# Collapse in a double arch: response to parameter changes

**Question.** I send a particle of mass $M$ and velocity $v$ along the lower surface $a$ of

$$V=\begin{pmatrix}A&W\\W&-A\end{pmatrix},\qquad W=\frac{B}{2}[\tanh C(x+Z)-\tanh C(x-Z)].$$

The surfaces $E_{a,n}=\mp E$, with $E=\sqrt{A^2+W^2}$, form mirrored arches. In atomic units I assume the model values $A$ = 0.0005, $B$ = 0.05, $C$ = 0.5, $Z$ = 8, $M$ = 2000 and $v$ = 0.025. How does collapse respond if I double one parameter or delete the off-diagonal force term?

**Rate.** I assume one trajectory per phase-space point and a velocity so large that both surfaces share one momentum $P$ to leading order. Without momentum-jump terms, the quantum-classical Liouville equation reads

$$\partial_t\rho_{jk}=-\frac i\hbar(E_j-E_k)\rho_{jk}-v[d,\rho]_{jk}-v\,\partial_x\rho_{jk}-\frac{F_j+F_k}{2}\partial_P\rho_{jk},$$

with real $d_{jk}=\langle j|\partial_xk\rangle$, $F_{jk}=-\langle j|V'|k\rangle$ and $F_j=F_{jj}$. Its diagonal gives the fewest-switches hop rate $\max(2vd_{an}\operatorname{Re}\rho_{an}/\rho_{aa},0)$. Along a trajectory driven by $F_a$, apart from a phase shift, the coherence follows the electronic Schrödinger equation with extra damping

$$\gamma=\tfrac12\Delta F\,\partial_P\ln|\rho_{an}|,\qquad\Delta F=F_n-F_a.$$

I assume Gaussian packets of position variance $\sigma^2$, with packet $a$ centred on the trajectory. Their moments differ by $\Delta R=\delta R_n-\delta R_a$ and $\Delta P=\delta P_n-\delta P_a$. Their overlap has modulus $e^{-\Lambda}$, where

$$\Lambda=\frac{(\Delta R)^2}{8\sigma^2}+\frac{\sigma^2(\Delta P)^2}{2\hbar^2}.$$

Their cross Wigner function obeys $|\rho_{an}|\propto e^{-2\sigma^2(P-\bar P)^2/\hbar^2}$, with $\bar P$ their mean momentum, so $\gamma=\sigma^2\Delta F\Delta P/\hbar^2$. At each instant I choose the width maximizing the overlap, $\sigma^2=\hbar\Delta R/(2\Delta P)$ for $\Delta R\,\Delta P>0$. Subtracting an off-diagonal force term as a postulate gives

$$\frac1\tau=\frac{\Delta F\,\Delta R}{2\hbar}-\frac{2|F_{an}\Delta R|}{\hbar}.$$

I treat collapse as irreversible: a trajectory that does not hop escapes it with probability $e^{-\Gamma}$, where $\Gamma=\int\max(0,1/\tau)\,dt$.

**Reasoning.** I start the packets together and take $x=vt$, $\Delta\dot P=\Delta F=-2WW'/E$ and $\Delta\dot R=\Delta P/M$. Then

$$\Delta P=-\frac{2(E-A)}{v},\qquad\Delta R=-\frac{2}{Mv^2}\int_{-\infty}^x(E-A)\,dx',$$

both negative. With $|F_{an}|=A|W'|/E$,

$$\frac1\tau=\frac{|\Delta R|\,(WW'-W_c|W'|)}{\hbar E},$$

where the threshold $W_c$ is twice $A$. The rate is positive where $W$ rises and exceeds $W_c$. Integration by parts gives

$$\Gamma=\frac{2}{\hbar Mv^3}\int_{-\infty}^0(E-A)\big[K(W(0))-K(\max(W,W_c))\big]dx,$$

with $K(w)=\sqrt{A^2+w^2}-W_c\operatorname{arsinh}(w/A)$. For $A\to0$ and $CZ\to\infty$ the integrand becomes $W(B-W)$, so

$$\Gamma\to\Gamma_0=\frac{B^2}{\hbar Mv^3C}.$$

I therefore predict:

- Speed reduces the separation as $v^{-2}$ and the transit time as $v^{-1}$.
- Greater mass or a steeper flank reduces the separation acquired while the force acts.
- For a long arch ($CZ\gg1$), length drops out, because only the rising flank contributes to $\Gamma$.
- Doubling $B$ more than quadruples $\Gamma$, which is homogeneous of degree two in $(A,B)$ and decreases with $A$.
- Deleting the off-diagonal term turns the bracket into $E(0)-E$. For a long arch this adds $W_c\ln(B/W)$ to first order in $A$, raising $\Gamma$ by the fraction $\pi^2A/(3B)$.

**Calculation.** Quadrature gives $\Gamma$ = 0.146, against $\Gamma_0$ = 0.160. Each change, with the other parameters fixed, multiplies $\Gamma$ by:

| Change | Predicted | Calculated |
|---|---|---|
| Double $v$ | 1/8 | 0.125 |
| Double $M$ | 1/2 | 0.500 |
| Double $C$ | 1/2 | 0.503 |
| Double $Z$ | 1 | 1.006 |
| Double $B$ | above 4 | 4.155 |
| Delete off-diagonal term | 1.033 | 1.032 |

**Recoherence.** With the width instead fixed at an assumed $\sigma$ = 1 bohr, the overlap falls to 3.8 × 10⁻⁴ at $x=0$ and recovers to 0.82 behind the arch, because $\Delta P$ returns to zero. For $A\to0$ the remaining separation is $|\Delta R|=4BZ/(Mv^2)$, so doubling $Z$ should quadruple the final $\Lambda$; I calculate a factor of 4.02. Collapse, confined to the rising flank, thus misses both the recoherence and its decline with arch length.

To follow the recoherence along the path, I plot the overlap $e^{-\Lambda}$ at the fixed width $\sigma$ = 1 bohr for $Z$ = 8 and 16 bohr, with the other parameters unchanged. In both cases it drops almost to zero on the rising flank and returns on the falling flank. The longer arch leaves the packets farther apart, so their overlap recovers only to 0.45 instead of 0.82.

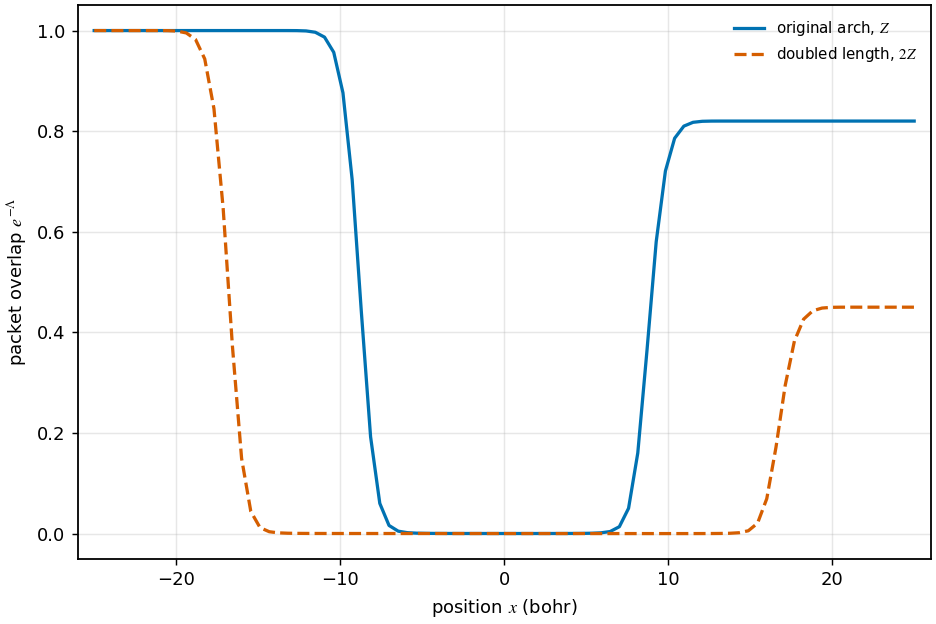

